KANE COUPLING IN THE TOTAL ANGULAR MOMENTUM BASIS: LIMITS AND SCALING AT SMALL Δ

1. Model and conventions

The model is a zinc-blende crystal of the cubic GaN kind: an s-like conduction edge S and p-like valence states X, Y, Z, each with spin ↑ or ↓. Four premises define it:

- Remote bands are left out.
- Spin–orbit coupling acts within X, Y, Z and does not depend on k.
- S couples to X, Y, Z through the term (ħ/m) k·p.
- All valence states couple to one another through spin–orbit interaction alone.

The orbital functions are real, and the momentum element is ⟨S|p_x|X⟩ = i m P/ħ, the same for the pairs y, Y and z, Z. The sign of S is chosen so that P > 0. Then ⟨S|(ħ/m) k·p|X⟩ = i P k_x.

Energies are counted from the Γ8 valence edge. The conduction edge lies at Eg and the split-off edge Γ7 at −Δ. The free-electron term ħ²k²/2m is common to all states, so we write E = E′ + ħ²k²/2m and work with E′. The Kane energy is E_P = 2mP²/ħ².

The numbers below use assumed parameters: Eg = 3.2 eV, Δ = 0.015 eV and E_P = 20 eV. They give P = 0.873 eV nm. Every number that follows from them belongs to this model crystal.

2. The basis and its coupling strengths

The spin–orbit operator is (Δ/3) L·σ, with L in units of ħ. Its eigenvalues are Δ/3 for J = 3/2 and −2Δ/3 for J = 1/2, a splitting of Δ. The eigenstates are

|3/2, 3/2⟩ = −(X + iY)↑/√2
|3/2, 1/2⟩ = [2Z↑ − (X + iY)↓]/√6
|1/2, 1/2⟩ = −[Z↑ + (X + iY)↓]/√3

Time reversal conjugates the orbital part and takes ↑ to ↓ and ↓ to −↑. The partners are

|3/2, −3/2⟩ = −(X − iY)↓/√2
|3/2, −1/2⟩ = [2Z↓ + (X − iY)↑]/√6
|1/2, −1/2⟩ = [(X − iY)↑ − Z↓]/√3

S↑ couples to the spin-up part of each state. With k⊥² = k_x² + k_y², the squared couplings are

to |3/2, 3/2⟩: P²k⊥²/2
to |3/2, 1/2⟩: 2P²k_z²/3
to |3/2, −1/2⟩: P²k⊥²/6
to |3/2, −3/2⟩: 0
to |1/2, 1/2⟩: P²k_z²/3
to |1/2, −1/2⟩: P²k⊥²/3

The sums are 2P²k²/3 for Γ8 and P²k²/3 for Γ7, whatever the direction of k.

S↓ has the same sums by time reversal. The products that would link S↑ to S↓ through Γ8 are −P²k_z(k_x − ik_y)/3 by way of |3/2, 1/2⟩ and the opposite value by way of |3/2, −1/2⟩. They cancel. The link through all six valence states vanishes because k·p conserves spin, so the Γ7 part cancels too. Eliminating the valence states therefore gives, for each spin,

E′ − Eg = P²k² [ 2/(3E′) + 1/(3(E′ + Δ)) ],

or, as a cubic,

E′(E′ − Eg)(E′ + Δ) = P²k² (E′ + 2Δ/3).

Each root is doubly degenerate. The remaining pair of states, the heavy holes, has no S component and stays at E′ = 0.

For k > 0, the signs of left side minus right side at Eg, 0, −2Δ/3 and −Δ are −, −, +, +. So one root lies above Eg (conduction), one between −2Δ/3 and 0 (upper branch), and one below −Δ (lower branch).

3. Dimensional analysis

The inputs are Eg, Δ, P, ħ²/2m and k. Energy and length are the two independent dimensions, which leaves three groups:

κ = Pk/Eg, δ = Δ/Eg, η = Eg/E_P

The energy then has the form E/Eg = f(κ, δ) + ηκ². The group η enters through the free-electron term alone.

A fourth combination governs the valence band at small δ:

q = P²k²/(Eg Δ) = κ²/δ

It compares the k·p energy P²k²/Eg with the spin–orbit splitting. Setting q = 1, κ = 1 and ηκ = 1 gives three wave numbers:

k_Δ = √(Δ Eg)/P = 0.251 nm⁻¹ (valence states rearrange)
k_E = Eg/P = 3.67 nm⁻¹ (parabola turns into a line)
k_0 = E_P/P = 22.9 nm⁻¹ (ħ²k²/2m equals Pk)

Their ratios are k_Δ : k_E : k_0 = √δ : 1 : 1/η. Here δ = 0.00469 and √δ = 0.0685. The square root is why a small Δ still sets a sizeable wave number. Quadrupling Δ doubles k_Δ.

4. Direction of k relative to the basis axis

Let θ be the angle between k and z. The fractions of P²k² are sin²θ/2, 2cos²θ/3 and sin²θ/6 for the three coupled Γ8 states in the order above, then cos²θ/3 and sin²θ/3 for Γ7.

Small θ: |3/2, 1/2⟩ takes 2/3 − 2θ²/3, and |3/2, 3/2⟩ takes θ²/2.

Near the plane, with φ = π/2 − θ: |3/2, 3/2⟩ takes 1/2 − φ²/2, and |3/2, 1/2⟩ takes 2φ²/3.

Crossover: these two shares are equal at tan²θ = 4/3, or θ = 49.1°. The two Γ7 shares are equal at tan θ = 1.

Averaged over all directions, the five fractions are 1/3, 2/9, 1/9, 1/9 and 2/9.

A nonzero coupling to |3/2, 3/2⟩ does not give the heavy-hole band an S component. The label refers to z, while the uncoupled states have J = 3/2 and projection ±3/2 along k. Since the energies are isotropic, we may put z along k, and do so from here on.

5. Conduction band: small and large δ

Near k = 0, put E′ = Eg(1 + x) into the first equation of section 2 and expand the bracket to first order in x. This gives

x = Aκ² − ABκ⁴ + …
A = 2/3 + 1/[3(1 + δ)]
B = 2/3 + 1/[3(1 + δ)²]

Small δ: A = 1 − δ/3 + …, and both valence levels act as one.
Large δ: A = 2/3 + 1/(3δ) + …, and Γ7 drops out.
Crossover: at δ = 1 the Γ7 share of A has fallen to half its value at δ = 0.

The edge mass follows from m/m_c = 1 + A/η. For the model crystal m_c = 0.138 m. Compared with Δ = 0, the splitting raises the mass by 0.134 %.

6. Conduction band: small and large κ at small δ

At Δ = 0 the conduction root is

E₀ = [Eg + √(Eg² + 4P²k²)]/2.

To first order in Δ, the bracket of section 2 becomes 1/E′ − Δ/(3E′²). Writing E′ = E₀ + s and keeping first-order terms gives

s = −(Δ/3) P²k²/(E₀² + P²k²).

The fraction P²k²/(E₀² + P²k²) is the valence share of the state at Δ = 0.

Small κ: E′ = Eg + P²k²/Eg, with shift s = −Δκ²/3.
Large κ: E′ = Pk + Eg/2, with shift s = −Δ/6.
Crossover: the leading powers κ² and κ meet at κ = 1, that is at k_E.

At k_E the model has E₀ = 5.18 eV and s = −1.38 meV.

7. Valence band: small and large q

For |E′| ≪ Eg, replace E′ − Eg by −Eg in the cubic. With ε = E′/Δ,

ε² + (1 + q)ε + 2q/3 = 0,
ε± = [−(1 + q) ± g]/2, g = √(q² − 2q/3 + 1).

The sign + belongs to the upper branch and − to the lower.

Small q (k ≪ k_Δ):
ε₊ = −2q/3 + 2q²/9 + …
ε₋ = −1 − q/3 − 2q²/9 + …

Large q (k ≫ k_Δ, still with |E′| ≪ Eg):
ε₊ = −2/3 + 2/(9q) + …
ε₋ = −q − 1/3 − 2/(9q) + …

The upper branch starts as the light hole and then flattens. The lower branch starts as the split-off hole and takes over the full dispersion −P²k²/Eg.

The states show why. At large q the k·p energy selects Z↑, which is √(2/3)|3/2, 1/2⟩ − √(1/3)|1/2, 1/2⟩. The state left over is (X + iY)↓/√2. Their energies without mutual coupling are −q − 1/3 and −2/3 in units of Δ, and spin–orbit interaction couples them with strength √2/3.

q runs from 0 to 3 in the plot of the two branches ε₊ and ε₋ from the quadratic, drawn with the uncoupled energies −q − 1/3 and −2/3; no other parameter enters in these units. The uncoupled lines cross at q = 1/3, while the branches stay apart and approach the lines as q grows.

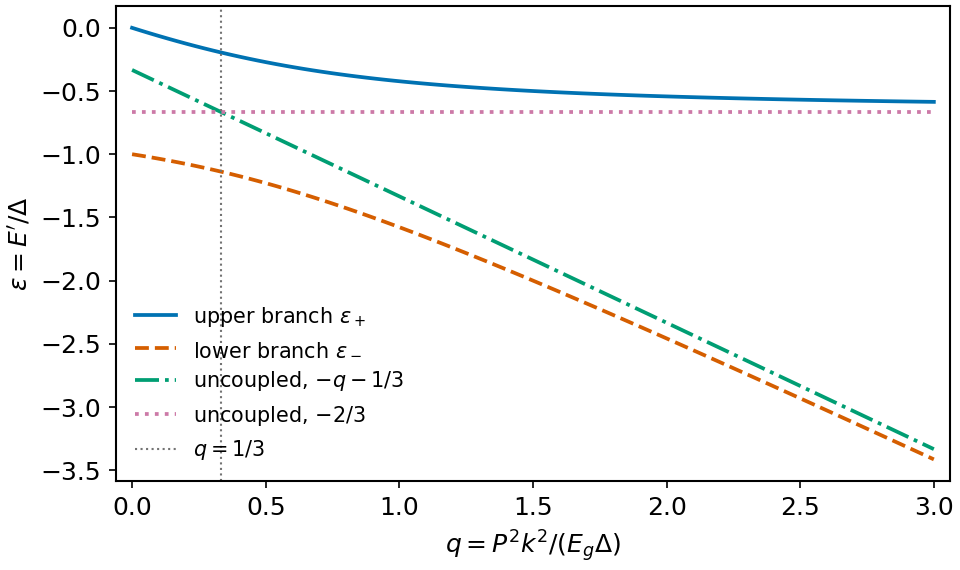

There are three markers of the crossover:

- q = 1/3: the uncoupled energies cross. The branches are closest here, 2√2 Δ/3 = 14.1 meV apart.
- q = 1: the leading laws −2q/3 and −2/3 of the upper branch meet.
- q = 3: the lower branch is half Γ7 and half Γ8.

The last marker comes from the 2×2 matrix in the J basis, which has diagonal elements −2q/3 and −1 − q/3. The Γ7 weight of the lower branch is [1 + (1 − q/3)/g]/2. It falls from 1 at q = 0 to 1/3 as q → ∞.

Hole masses m_h are defined by E = constant − ħ²k²/2m_h:

Upper branch, k → 0: m/m_h = 2/(3η) − 1, so m_h = 0.316 m
Lower branch, k → 0: m/m_h = 1/[3η(1 + δ)] − 1, so m_h = 0.931 m
Lower branch, k_Δ ≪ k ≪ k_E: m/m_h = 1/η − 1, so m_h = 0.190 m

In that last interval the flattened upper branch has no downward k·p curvature left at leading order, and E bends upward with the free-electron term. The heavy-hole band of this truncated model does so at every k.

8. Values through the valence crossover

Depths −E′ below the Γ8 edge, in meV. "Quadratic" is the formula of section 7, "cubic" the equation of section 2.

q = 1/10, k = 0.0794 nm⁻¹
  upper: quadratic 0.966, cubic 0.965
  lower: quadratic 15.5, cubic 15.5

q = 1, k = 0.251 nm⁻¹
  upper: quadratic 6.34, cubic 6.33
  lower: quadratic 23.7, cubic 23.6

q = 10, k = 0.794 nm⁻¹
  upper: quadratic 9.66, cubic 9.65
  lower: quadratic 155, cubic 149

To obtain E, add ħ²k²/2m = qηΔ, which is 2.40 meV at q = 1.

9. The far ends: Pk above both energies, and large δ

For Pk ≫ Eg and Pk ≫ Δ, expanding the cubic in 1/E′ gives E′² + (Δ/3 − Eg)E′ = P²k² to this order. Hence

E′ = ±Pk + Eg/2 − Δ/6 + …

The third root follows by setting E′ = −2Δ/3 on the left side of the cubic:

E′ = −2Δ/3 + (2Δ²/9)(Eg + 2Δ/3)/(P²k²) + …

For δ ≫ 1 a new interval opens, Eg ≪ Pk ≪ Δ. There 1/(E′ + Δ) ≈ 1/Δ, and the quadratic that remains gives

E′ = ±√(2/3) Pk + Eg/2 + P²k²/(6Δ) + …

The slopes ±√(2/3) P reflect the Γ8 share of the coupling. In the conduction band the slope grows towards P once Pk passes Δ and Γ7 joins in, while the upper valence branch flattens towards −2Δ/3. For δ ≪ 1 this interval is absent: the conduction slope tends directly to P for k ≫ k_E, and Δ leaves its mark at the smaller wave number k_Δ.